\section{Bit depth set by an allowed read-noise penalty}

A column converter replaces a continuous pixel signal by one of a finite set of codes. The rounding adds an error to the read noise that is already present. Let $\sigma$ be the rms read noise ahead of the quantiser, and let the rms error after quantisation be allowed to reach $(1+\varepsilon)\sigma$, with $\varepsilon>0$. This requirement fixes the largest permitted step, and the step together with the full well fixes the number of bits.

\subsection{Premises and conventions}

All signals are referred to the pixel and expressed as numbers of electrons. If the chain from pixel to converter is linear with a gain of $K$ volts per electron, and the converter has a step of $\Delta$ volts, the step in electrons is
\begin{equation}
q=\frac{\Delta}{K}.
\label{eq:step}
\end{equation}

The sample presented to the quantiser is
\begin{equation}
x=\mu+n,\qquad \langle n\rangle=0,\qquad \langle n^2\rangle=\sigma^2 ,
\label{eq:sample}
\end{equation}
where $\mu$ is the noise-free level, including the analogue offset of the column, and $n$ is the read noise from all stages ahead of the quantiser. The quantiser is uniform and rounds to the nearest multiple of $q$:
\begin{equation}
y=kq\quad\text{for}\quad \left(k-\tfrac12\right)q\le x<\left(k+\tfrac12\right)q ,
\label{eq:round}
\end{equation}
with integer $k$. The interval belonging to one code is called its cell. The rounding error is $\delta=y-x$, so that $-q/2<\delta\le q/2$.

Three further premises are used.
\begin{enumerate}
\item Over the set of pixels and columns considered, the position of $\mu$ within a cell is uniformly distributed over one step and is independent of $n$.
\item The total noise $\sigma_{\rm tot}$ is the rms value of $y-\mu$ over this set and over the read noise.
\item The noise calculation uses the rounding rule \eqref{eq:round} without end codes. The finite range of the converter enters afterwards, through the number of cells.
\end{enumerate}

\subsection{Variance added by rounding}

The error of the recorded value is
\begin{equation}
y-\mu=(x-\mu)+(y-x)=n+\delta .
\label{eq:error}
\end{equation}
Hold $n$ at a fixed value. The position of $\mu$ within a cell is uniform by the first premise, and adding the constant $n$ shifts this position cyclically. A cyclic shift leaves a uniform distribution unchanged, so the position of $x$ within its cell is uniform too. Hence $\delta$ is uniform between $-q/2$ and $q/2$. This distribution is the same for each value of $n$, which means that $\delta$ is independent of $n$.

The mean and mean square of $\delta$ follow as
\begin{equation}
\langle\delta\rangle=\frac1q\int_{-q/2}^{q/2}u\,du=0,
\qquad
\langle\delta^2\rangle=\frac1q\int_{-q/2}^{q/2}u^2\,du=\frac{q^2}{12}.
\label{eq:moments}
\end{equation}
Independence gives $\langle n\delta\rangle=\langle n\rangle\langle\delta\rangle=0$. Squaring \eqref{eq:error} and averaging therefore yields
\begin{equation}
\sigma_{\rm tot}^2=\langle n^2\rangle+2\langle n\delta\rangle+\langle\delta^2\rangle
=\sigma^2+\frac{q^2}{12}.
\label{eq:total}
\end{equation}
The derivation has used the mean and variance of $n$, but neither the shape of its distribution nor a small ratio $q/\sigma$.

\subsection{Largest permitted step}

The requirement is $\sigma_{\rm tot}\le(1+\varepsilon)\sigma$. Both sides are positive, so squaring preserves the inequality. With \eqref{eq:total} it becomes
\begin{equation}
\sigma^2+\frac{q^2}{12}\le(1+\varepsilon)^2\sigma^2 .
\end{equation}
Subtracting $\sigma^2$, multiplying by 12 and taking the positive root gives
\begin{equation}
q\le q_{\max}=\sigma\sqrt{12\left[(1+\varepsilon)^2-1\right]}
=\sigma\sqrt{12\,\varepsilon(2+\varepsilon)} .
\label{eq:qmax}
\end{equation}
The step may thus grow in proportion to the read noise. Since $\varepsilon(2+\varepsilon)>2\varepsilon$, the simpler choice $q=\sigma\sqrt{24\varepsilon}$ lies below $q_{\max}$ and satisfies the requirement.

Conversely, a given step produces the penalty
\begin{equation}
\varepsilon(q)=\sqrt{1+\frac{q^2}{12\sigma^2}}-1 .
\label{eq:penalty}
\end{equation}
A step equal to the read noise, for instance, gives $\varepsilon=\sqrt{13/12}-1$.

\subsection{Number of bits}

A converter with $B$ bits has $2^B$ codes. Each code is assigned a cell of width $q$, so the cells together span $2^Bq$. Levels from dark to the full well $F$ occupy an interval of length $F$, which must fit into this span:
\begin{equation}
2^Bq\ge F .
\label{eq:span}
\end{equation}
Conditions \eqref{eq:qmax} and \eqref{eq:span} together confine the step to
\begin{equation}
\frac{F}{2^B}\le q\le q_{\max}.
\label{eq:window}
\end{equation}
A suitable step exists if and only if the left end does not exceed the right end, that is, if $2^B\ge F/q_{\max}$. Taking the logarithm to base 2, which is an increasing function, gives
\begin{equation}
B\ge\log_2\frac{F}{q_{\max}}
=\log_2\frac{F}{\sigma}-\frac12\log_2\!\left\{12\left[(1+\varepsilon)^2-1\right]\right\}.
\label{eq:bits}
\end{equation}
The number of bits is an integer. For $F>q_{\max}$ the smallest number is therefore
\begin{equation}
B_{\min}=\left\lceil\log_2\frac{F}{q_{\max}}\right\rceil ,
\label{eq:bmin}
\end{equation}
where $\lceil z\rceil$ denotes the smallest integer not less than $z$.

If the converter must also accommodate a margin $M$ for column offsets and noise excursions at the two ends, $F$ is replaced by $F+M$ in \eqref{eq:span}. A converter with $B$ bits then meets the noise requirement as long as
\begin{equation}
M\le 2^Bq_{\max}-F .
\label{eq:margin}
\end{equation}

The first term on the right of \eqref{eq:bits} is the dynamic range $F/\sigma$ expressed in bits. The second term contains the tolerated penalty. One additional bit at fixed span halves $q$ and divides the added variance by four. The new penalty $\varepsilon'$ then obeys
\begin{equation}
\varepsilon'(2+\varepsilon')=\frac{\varepsilon(2+\varepsilon)}4 .
\label{eq:extra}
\end{equation}
The left side increases with $\varepsilon'$. At $\varepsilon'=\varepsilon/4$ it equals $\varepsilon/2+\varepsilon^2/16$, which is below the right side, $\varepsilon/2+\varepsilon^2/4$. At $\varepsilon'=\varepsilon/2$ it equals $\varepsilon+\varepsilon^2/4$, which is above it. Hence $\varepsilon/4<\varepsilon'<\varepsilon/2$: the extra bit reduces the penalty by a factor between two and four.

\subsection{Illuminated pixels}

Let an illuminated pixel collect a Poisson-distributed number of electrons with mean $\bar N$, independent of the read noise. The fluctuation about the mean level then has variance $\sigma^2+\bar N$. The argument leading to \eqref{eq:total} applies to this combined fluctuation when the mean level satisfies the first premise and is independent of the fluctuation. The ratio of the noise after quantisation to the noise before it is
\begin{equation}
\sqrt{1+\frac{q^2}{12(\sigma^2+\bar N)}}
\le\sqrt{1+\frac{q^2}{12\sigma^2}} .
\label{eq:shot}
\end{equation}
The relative penalty is largest at $\bar N=0$. A step that satisfies \eqref{eq:qmax} in the dark therefore satisfies the corresponding requirement under illumination.

\subsection{A level held at a fixed position}

Equation \eqref{eq:total} averages over positions within a cell. To find the error at one fixed level, let $n$ now be Gaussian. The rounding error is a periodic function of $x$ with period $q$, equal to $-x$ for $-q/2<x<q/2$. Its Fourier series, and that of its square, are
\begin{align}
\delta(x)&=\frac q\pi\sum_{k=1}^{\infty}\frac{(-1)^k}{k}
\sin\frac{2\pi kx}{q},
\label{eq:saw}\\
\delta^2(x)&=\frac{q^2}{12}+\frac{q^2}{\pi^2}\sum_{k=1}^{\infty}
\frac{(-1)^k}{k^2}\cos\frac{2\pi kx}{q}.
\label{eq:sawsq}
\end{align}
At the cell boundaries the first series converges to the midpoint of the jump. These isolated points have probability zero under the Gaussian distribution. The partial sums of both series are uniformly bounded, so the averages over $n$ may be taken term by term.

For real $a$ the Gaussian average is $\langle e^{ian}\rangle=e^{-a^2\sigma^2/2}$. Differentiation with respect to $a$ gives $\langle n e^{ian}\rangle=ia\sigma^2e^{-a^2\sigma^2/2}$. Separating real and imaginary parts and using the addition theorem for the sine, one obtains
\begin{equation}
\langle n\sin[a(\mu+n)]\rangle=a\sigma^2e^{-a^2\sigma^2/2}\cos a\mu .
\label{eq:gauss}
\end{equation}
Set $a=2\pi k/q$ and define
\begin{equation}
G_k=\exp\left(-\frac{2\pi^2k^2\sigma^2}{q^2}\right).
\label{eq:gk}
\end{equation}
The correlation between noise and rounding error, and the mean square of the latter, become
\begin{align}
\langle n\delta\rangle_\mu&=2\sigma^2\sum_{k=1}^{\infty}(-1)^kG_k
\cos\frac{2\pi k\mu}{q},\\
\langle\delta^2\rangle_\mu&=\frac{q^2}{12}+\frac{q^2}{\pi^2}
\sum_{k=1}^{\infty}\frac{(-1)^kG_k}{k^2}\cos\frac{2\pi k\mu}{q}.
\end{align}
The subscript marks an average at fixed $\mu$. Inserting both into the square of \eqref{eq:error} gives
\begin{equation}
\langle(y-\mu)^2\rangle_\mu=\sigma^2+\frac{q^2}{12}
+\sum_{k=1}^{\infty}(-1)^kG_k
\left(4\sigma^2+\frac{q^2}{\pi^2k^2}\right)\cos\frac{2\pi k\mu}{q}.
\label{eq:fixed}
\end{equation}
Each cosine averages to zero over one step, which returns \eqref{eq:total}. At a cell boundary, $\mu=q/2$, the cosine equals $(-1)^k$ and all terms of the sum are positive. This is the largest value the sum can take, so the worst-placed level has
\begin{equation}
\sigma_{\rm worst}^2=\sigma^2+\frac{q^2}{12}
+\sum_{k=1}^{\infty}G_k\left(4\sigma^2+\frac{q^2}{\pi^2k^2}\right).
\label{eq:worst}
\end{equation}

\subsection{Temporal and fixed parts}

At fixed $\mu$ the mean of $y-\mu$ over repeated readings is
\begin{equation}
b(\mu)=\frac q\pi\sum_{k=1}^{\infty}\frac{(-1)^kG_k}{k}
\sin\frac{2\pi k\mu}{q}.
\label{eq:bias}
\end{equation}
It is the same in each frame and contributes to the fixed pattern when $\mu$ differs between columns. The mean square error is the temporal variance plus $b^2$. By Parseval's theorem, the average of $b^2$ over one step is
\begin{equation}
\overline{b^2}=\frac{q^2}{2\pi^2}\sum_{k=1}^{\infty}\frac{G_k^2}{k^2},
\label{eq:fpn}
\end{equation}
and the temporal variance averaged over levels is $\sigma^2+q^2/12-\overline{b^2}$. As $\sigma/q\to0$, each $G_k$ tends to 1. With $\sum_{k\ge1} k^{-2}=\pi^2/6$, the fixed part then tends to the full rounding variance $q^2/12$. Read noise thus converts a part of the rounding error from a fixed pattern into temporal noise, while the sum of the two added parts remains $q^2/12$.

\subsection{Two digitised samples}

Suppose that a reset sample and a signal sample are digitised separately with the same step, and that their codes are subtracted. Let $r$ be the reset level, $r+\mu$ the signal level, and $n_1$ and $n_2$ the corresponding noises. The read noise $\sigma$ now denotes the rms value of $n_2-n_1$. Take the positions of $r$ and $\mu$ within a step to be uniform, mutually independent and independent of the noises.

For fixed noises, the position of the first sample is a shifted copy of that of $r$. For each fixed $r$, the position of the second is a shifted copy of that of $\mu$. The two rounding errors are therefore uniform, independent of each other and independent of the noises. Their variances add:
\begin{equation}
\sigma_{\rm tot}^2=\sigma^2+2\,\frac{q^2}{12}=\sigma^2+\frac{q^2}{6},
\qquad
q\le\sigma\sqrt{6\left[(1+\varepsilon)^2-1\right]} .
\label{eq:pair}
\end{equation}
The permitted step is smaller by the factor $\sqrt2$, which raises the lower bound in \eqref{eq:bits} by half a bit before rounding up.

\subsection{Numerical illustration}

Consider a scientific CMOS pixel with a full well of $F=30000$ electrons and a read noise of $\sigma=1$ electron rms ahead of the quantiser. Quantisation may raise the total noise by at most 10\,\%. Equation \eqref{eq:qmax} gives the largest step
\begin{equation}
q_{\max}=1.587\ \text{electrons},
\end{equation}
and \eqref{eq:bits} gives
\begin{equation}
B\ge\log_2\frac{F}{q_{\max}}=14.21,
\qquad B_{\min}=15.
\end{equation}

Spread over the full well alone, 15 bits give a step of 0.916 electrons and, by \eqref{eq:penalty}, a penalty of 3.43\,\%. With 14 bits the step would be 1.83 electrons and the penalty 13.1\,\%, above the limit. The surplus at 15 bits can serve as range: according to \eqref{eq:window}, any step from 0.916 to 1.59 electrons is permitted.

The limit $q_{\max}$ refers to the average over positions within a cell. For Gaussian noise, \eqref{eq:worst} with the series summed to $k=6$ gives a penalty of 10.08\,\% at the worst-placed level when $q=q_{\max}$, slightly above the allowed value. At the smaller step of 0.916 electrons, the worst-placed level also satisfies the limit. If two samples are digitised and subtracted under the premises of \eqref{eq:pair}, and $\sigma$ is the noise of their difference, this smaller step gives a penalty of 6.76\,\%, so the noise requirement is still met with a step of $F/2^{15}$.

How much does the position of a level within its cell matter as the step grows? For a single digitised sample with Gaussian read noise of $\sigma=1$ electron, the penalty is plotted against $q$ for a level at a cell boundary, for the average over positions and for a level at a cell centre, with the series summed to $k=6$. The three curves nearly coincide up to the allowed penalty of 10\,\%, which the average reaches at $q_{\max}=1.59$ electrons, and they separate clearly at larger steps.

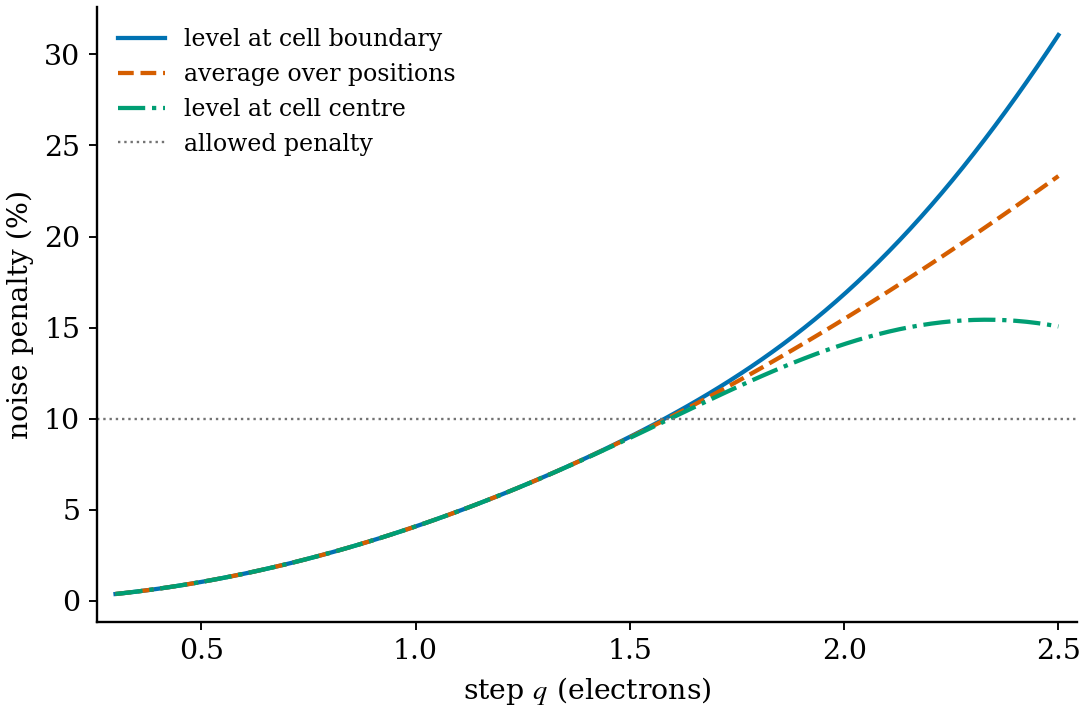

